\section*{Margin comments on the optimum thickness of a Fermi-level-releasing interlayer}

\noindent\textbf{The passage.} A Ti/TiO$_2$/n-Ge contact has an oxide of thickness $d$. Its zero-bias electron barrier $\phi(d)$ is an energy, counted from the metal Fermi level to the Ge conduction-band edge at the interface. The model is
\begin{equation}
\phi(d)=\phi_\infty+\Delta\phi\,e^{-d/\lambda},\qquad
\rho(d)=\rho_T\exp\!\left[\frac{\phi(d)}{kT}+\frac{d}{l_t}\right],\qquad
\rho_T=\frac{k}{qA^*T}.
\label{model}
\end{equation}
Here $\rho$ is the contact resistivity, $q$ the elementary charge and $A^*$ the effective Richardson constant, assumed to be 100 A\,cm$^{-2}$\,K$^{-2}$. With $\Delta\phi$, $\lambda$ and $l_t$ positive and independent of $d$, the resistivity over $d\ge 0$ is minimal at
\begin{equation}
d^*=\lambda\ln\Lambda,\qquad \Lambda=\frac{\Delta\phi\,l_t}{\lambda kT},
\label{opt}
\end{equation}
if $\Lambda>1$, and at $d=0$ if $\Lambda\le 1$.

\paragraph{The problem.} The following readings are made up for this exercise and rounded to two figures. At $T=300$ K, with thickness step $h=1$ nm:
\begin{center}
\begin{tabular}{ll}
$d$ & $\rho$\\
\hline
$0$ & 5.0 $\Omega$\,cm$^2$\\
$h$ & 0.24 m$\Omega$\,cm$^2$\\
$2h$ & 0.088 m$\Omega$\,cm$^2$\\
$3h$ & 0.27 m$\Omega$\,cm$^2$\\
$4h$ & 1.4 m$\Omega$\,cm$^2$
\end{tabular}
\end{center}
Each $\ln\rho$ has an independent standard deviation $\sigma=0.05$, rounding included. Each film thickness has an independent standard deviation $\tau=0.05$ nm; the contact without a film has no thickness error. Find $\phi_\infty$, $\Delta\phi$, $\lambda$, $l_t$ and $d^*$, with their errors. The last reading is held back as a test.

\paragraph{Comment 1, on the prefactor $\rho_T$.} The premise is the thermionic current density, reduced by a tunnelling factor common to all contributing electrons:
\begin{equation}
J=A^*T^2e^{-\phi/kT-d/l_t}\left(e^{qV/kT}-1\right).
\end{equation}
The contact resistivity is $(dJ/dV)^{-1}$ at $V=0$. If $\phi$ depends on $V$, the product rule gives a term with $d\phi/dV$, but this term carries the bracket, which vanishes at $V=0$. What remains is $dJ/dV=(qA^*T/k)\,e^{-\phi/kT-d/l_t}$ with the zero-bias barrier, and its inverse is Eq.~(\ref{model}).

\paragraph{Comment 2, on ``minimal'' and on $\Lambda\le 1$.} Let $F=\ln(\rho/\rho_T)$. Then
\begin{equation}
F'(d)=\frac{1}{l_t}-\frac{\Delta\phi}{\lambda kT}e^{-d/\lambda},\qquad
F''(d)=\frac{\Delta\phi}{\lambda^2kT}e^{-d/\lambda}>0 .
\end{equation}
So $F'$ rises steadily from $F'(0)=(1-\Lambda)/l_t$ towards $1/l_t$. For $\Lambda>1$ it crosses zero once, at Eq.~(\ref{opt}). For $\Lambda\le1$ it is positive at every $d>0$, and each added layer raises $\rho$.

Convexity also gives a test that needs no fit. The slope at $d=0$ lies below the mean slope between $0$ and any $d_1>0$. Hence one film with $\rho(d_1)<\rho(0)$ proves $\Lambda>1$. The film of thickness $h$ does so here. The converse does not hold: $F$ grows without bound at large $d$, so a thick film can be worse than none although a thinner one helps.

\paragraph{Comment 3, on getting the parameters from readings.} Write $y_n=\ln[\rho(nh)/\rho_T]$ and
\begin{equation}
b=\frac{\phi_\infty}{kT},\quad a=\frac{\Delta\phi}{kT},\quad \beta=\frac{h}{\lambda},\quad r=e^{-\beta},\quad s=\frac{h}{l_t}.
\end{equation}
The model becomes $y_n=b+ar^n+sn$. A second difference removes both $b$ and the tunnelling term:
\begin{equation}
S_n=y_{n+2}-2y_{n+1}+y_n=a(1-r)^2r^n .
\end{equation}
Four readings therefore give the four unknowns one after another:
\begin{equation}
r=\frac{S_1}{S_0},\qquad a=\frac{S_0}{(1-r)^2},\qquad s=y_1-y_0+a(1-r),\qquad b=y_0-a .
\label{inv}
\end{equation}
The solution belongs to the model if $S_0>S_1>0$ and $s>0$.

The readings give $y_0,\dots,y_3=21.278,\ 11.333,\ 10.330,\ 11.451$, so that $S_0=8.941$ and $S_1=2.124$. Equation~(\ref{inv}) yields $r=0.2376$, $a=15.38$, $s=1.783$ and $b=5.90$. The conditions on $S_0$, $S_1$ and $s$ are met. From these values $\Lambda=a\beta/s=12.4$, and
\begin{equation}
d^*=\frac{h}{\beta}\ln\frac{a\beta}{s}=1.75\ \mathrm{nm}.
\end{equation}

\paragraph{Comment 4, on testing the model.} Once the conditions of Comment 3 are met, four readings fit the four unknowns exactly and leave no residual to test the form of $\rho(d)$. The fifth reading gives one, through $S_2=rS_1$:
\begin{equation}
y_4^{\rm pred}=2y_3-y_2+\frac{S_1^2}{S_0}=13.077.
\end{equation}
The reading gives $y_4=13.097$. The difference is 0.020, and its standard deviation from the resistivity errors alone, propagated to first order, is 0.17. The reading agrees with the model within that error.

The oxide thickness $d$ is varied in the plot of $\rho(d)$ from Eq.~(\ref{model}), with $T=300$ K, $A^*=100$ A\,cm$^{-2}$\,K$^{-2}$ and the four parameters found in Comment 3 held fixed. On the logarithmic scale the curve falls steeply from the contact without oxide to its minimum at $d^*=1.75$ nm and then rises more gently. It passes through the four readings used to find the parameters and close to the one held back.

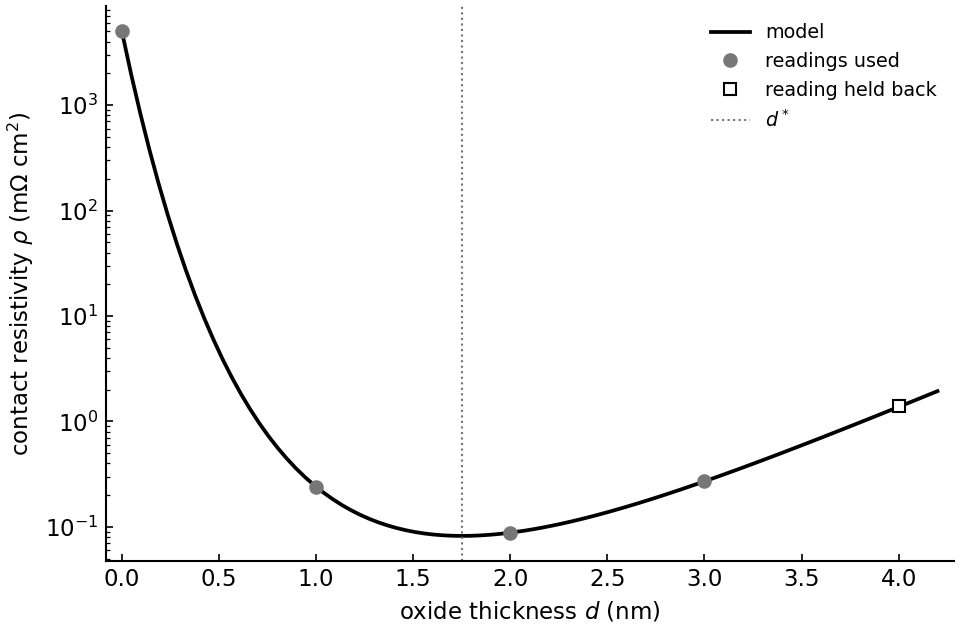

\paragraph{Comment 5, on how errors carry through.} Let $e_n$ be a small error in $y_n$. The relative errors of the second differences are
\begin{equation}
p=\frac{e_0-2e_1+e_2}{S_0},\qquad u=\frac{e_1-2e_2+e_3}{S_1}.
\end{equation}
Since $\beta=\ln S_0-\ln S_1$, it follows that $\delta\beta=p-u$ and $\delta r=-r\,\delta\beta$. Differentiating the rest of Eq.~(\ref{inv}) gives, to first order,
\begin{equation}
\frac{\delta a}{a}=p-\frac{2r}{1-r}\,\delta\beta,\qquad
\delta s=e_1-e_0+a(1-r)p-ar\,\delta\beta,\qquad
\delta b=e_0-\delta a .
\end{equation}
With $x^*=d^*/h=\beta^{-1}\ln(a\beta/s)$,
\begin{equation}
\delta x^*=\frac1\beta\left[\frac{\delta a}{a}+(1-\beta x^*)\frac{\delta\beta}{\beta}-\frac{\delta s}{s}\right].
\label{dx}
\end{equation}
Setting one $e_n$ to 1 and the others to 0 yields the sensitivity $g_n$ of each quantity to reading $n$. Independent errors add as $\sigma^2\sum_n g_n^2$. For the optimum, the sensitivities $h\,\partial x^*/\partial y_n$ with $n=0,\dots,3$ are
\begin{equation}
-0.015,\quad 0.299,\quad -0.162,\quad -0.121\quad\mathrm{nm}.
\end{equation}

A thickness error enters by the same route. A film recorded as $nh$ whose true thickness is $nh+\delta_n$ has, to first order, $e_n=F'(nh)\,\delta_n$, where $hF'(nh)=s-a\beta r^n$. The results are:
\begin{center}
\begin{tabular}{lccc}
quantity & value & error from $\rho$ & error from $d$\\
\hline
$\lambda$ (nm) & 0.696 & 0.033 & 0.062\\
$l_t$ (nm) & 0.561 & 0.050 & 0.068\\
$\Delta\phi$ (eV) & 0.398 & 0.013 & 0.018\\
$\phi_\infty$ (eV) & 0.152 & 0.013 & 0.018\\
$d^*$ (nm) & 1.752 & 0.018 & 0.053
\end{tabular}
\end{center}
Added in quadrature, the two errors of $d^*$ give $d^*=1.75\pm0.06$ nm. The thickness errors contribute more than the resistivity errors. Their largest term comes from the film of thickness $h$, which lies on the steep side of the curve.

\paragraph{Comment 6, on inserting fitted parameters into $d^*$.} The errors of $a$, $\beta$ and $s$ stem from the same four $e_n$, so they are correlated. Treating the three terms of Eq.~(\ref{dx}) as independent would turn the resistivity part of the error of $d^*$ from 0.018 nm into 0.083 nm, larger by a factor of 4.6. The terms largely cancel when they are summed with their signs before squaring. An error bar for $d^*$ therefore needs the readings or the full covariance of the parameters; their separate error bars do not suffice.

\paragraph{Comment 7, on errors shared by all readings.} A common factor in every $\rho$, such as a wrong contact area, adds one constant to all $y_n$. It cancels in $S_0$, $S_1$ and $y_1-y_0$, so $\lambda$, $l_t$, $\Delta\phi$ and $d^*$ stay as they are and $\phi_\infty$ takes the whole shift. The same holds for the assumed $A^*$: doubling it raises $\phi_\infty$ by $kT\ln2=17.9$ meV. A common scale factor in the thicknesses leaves $a$, $\beta$, $s$ and $b$ unchanged and multiplies $\lambda$, $l_t$ and $d^*$.

\paragraph{Comment 8, on what the optimum gains and what a miss costs.} At the minimum $F'=0$ gives $\Delta\phi\,e^{-d^*/\lambda}=kT\lambda/l_t$, so a part of the removable barrier remains: 32.1 meV here. Inserting this in $F$,
\begin{equation}
\ln\frac{\rho(0)}{\rho(d^*)}=\frac{\lambda}{l_t}\left(\Lambda-1-\ln\Lambda\right)=11.02,
\end{equation}
or $\rho(d^*)=0.082$ m$\Omega$\,cm$^2$. For a film of thickness $d^*+\delta$,
\begin{equation}
\ln\frac{\rho(d^*+\delta)}{\rho(d^*)}=\frac{\lambda}{l_t}\left(e^{-\delta/\lambda}-1+\frac{\delta}{\lambda}\right).
\end{equation}
With $t=|\delta|/\lambda$, the bracket for a film too thin exceeds that for a film equally too thick by $2(\sinh t-t)>0$. A miss of 0.3 nm raises $\rho$ by 14\,\% on the thin side and by 11\,\% on the thick side.

\paragraph{Comment 9, on reading a band offset from $l_t$.} Take the oxide as a rectangular barrier of height $W$ above the Ge conduction-band edge, electrons at that edge, and the transmission $e^{-2\kappa d}$ with $\kappa=\sqrt{2m_tW}/\hbar$. Then $1/l_t=2\kappa$ and
\begin{equation}
W=\frac{\hbar^2}{8m_tl_t^2}.
\end{equation}
With an assumed tunnelling mass $m_t=0.3\,m_e$ this would be $W=0.10$ eV. Suppose that electrons with energies above $W$ cross the oxide with unit transmission. They carry a current with the factor $e^{-W/kT}$ in place of $e^{-d/l_t}$. The first factor does not fall with $d$, and it is the larger one for $d>l_tW/kT=2.2$ nm. The films of thickness $3h$ and $4h$ lie in this range, so for them the premise of tunnelling at the band edge fails. With this mass and unit transmission above $W$, the fitted $l_t$ therefore does not give the band offset.

\paragraph{Comment 10, on the pinned level.} The contact without oxide gives $\phi(0)=kTy_0=0.550$ eV without any fit. With the Ge band gap of 0.66 eV at 300 K (compiled value, Wing 2021), the model places the interface Fermi level 0.11 eV above the valence-band edge. This position depends on the assumed $A^*$ through $kT\ln A^*$, whereas $d^*$ does not depend on $A^*$.